# Swing and threshold shift: bulk transistor and two-gate film

In a bulk MOSFET, two different measurements share one capacitance ratio. The subthreshold swing $S$, the gate voltage needed per decade of electrons, is $V_t\ln 10\,(1+C_d/C_{ox})$. The threshold $V_T$ moves by $-C_d/C_{ox}$ per volt on the body. Here $V_t=kT/q$, and $C_d$ and $C_{ox}$ are the depletion and oxide capacitances.

Now replace the body by a fully depleted, silicon-like film 19 nm thick, with a back gate at voltage $V_b$ behind a buried oxide. The figure shows a classical Poisson calculation at 250 K, with $N_{inv}$ the electron density per area.

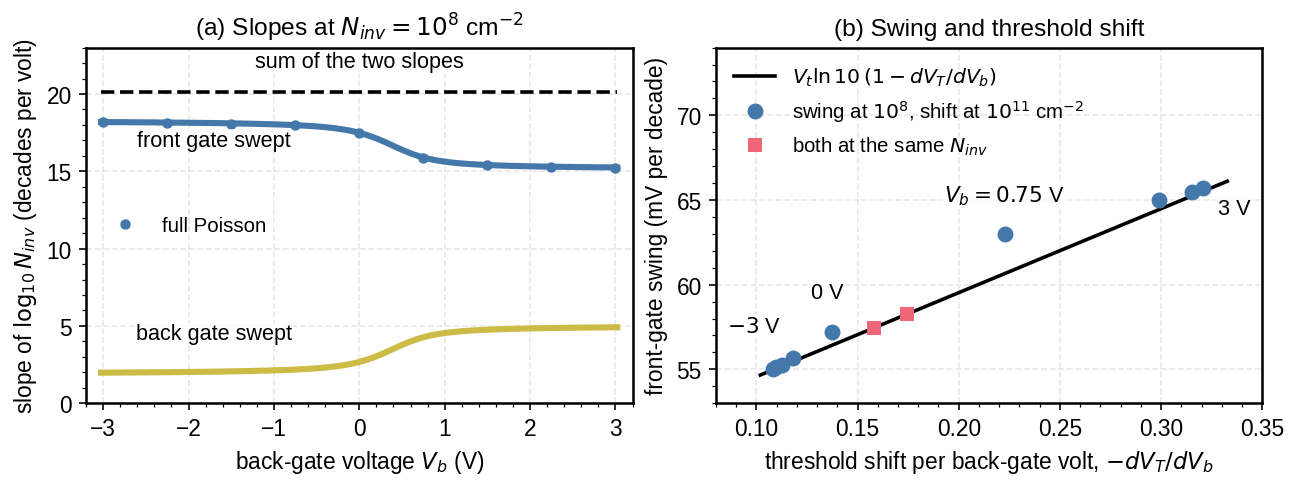

**What carries over.** Below threshold the electrons barely affect the potential. Raise both gates by the same small voltage, with the source grounded, and the potential rises by that voltage throughout the film. The two slopes in panel (a) must therefore add up to $1/(V_t\ln 10)$, the dashed line. Their ratio, back over front, is the threshold shift per back-gate volt at that density. Together these give

$$S=V_t\ln 10\,\left(1-\frac{dV_T}{dV_b}\right).$$

**What changes.** In the bulk device the channel stays at the front surface, and body bias changes the depletion width. Here the depleted width is fixed and the electrons move. Positive $V_b$ draws them towards the back gate, so the yellow curve rises at the expense of the blue one.

This makes the choice of density matter. At $V_b=0.75$ V, divide the yellow height by the blue: about 0.27. Now find the 0.75 V circle in panel (b) and read its horizontal position. Its swing was taken at $10^8$ cm⁻², but its shift at $10^{11}$ cm⁻². Reaching the higher density takes more front-gate voltage, which pulls the electrons forward and weakens the back gate's hold. The circle's horizontal distance from the line measures that change. The red squares, with both quantities taken at one low density, lie on the line.

Timing: the calculation behind this needed 0.44 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
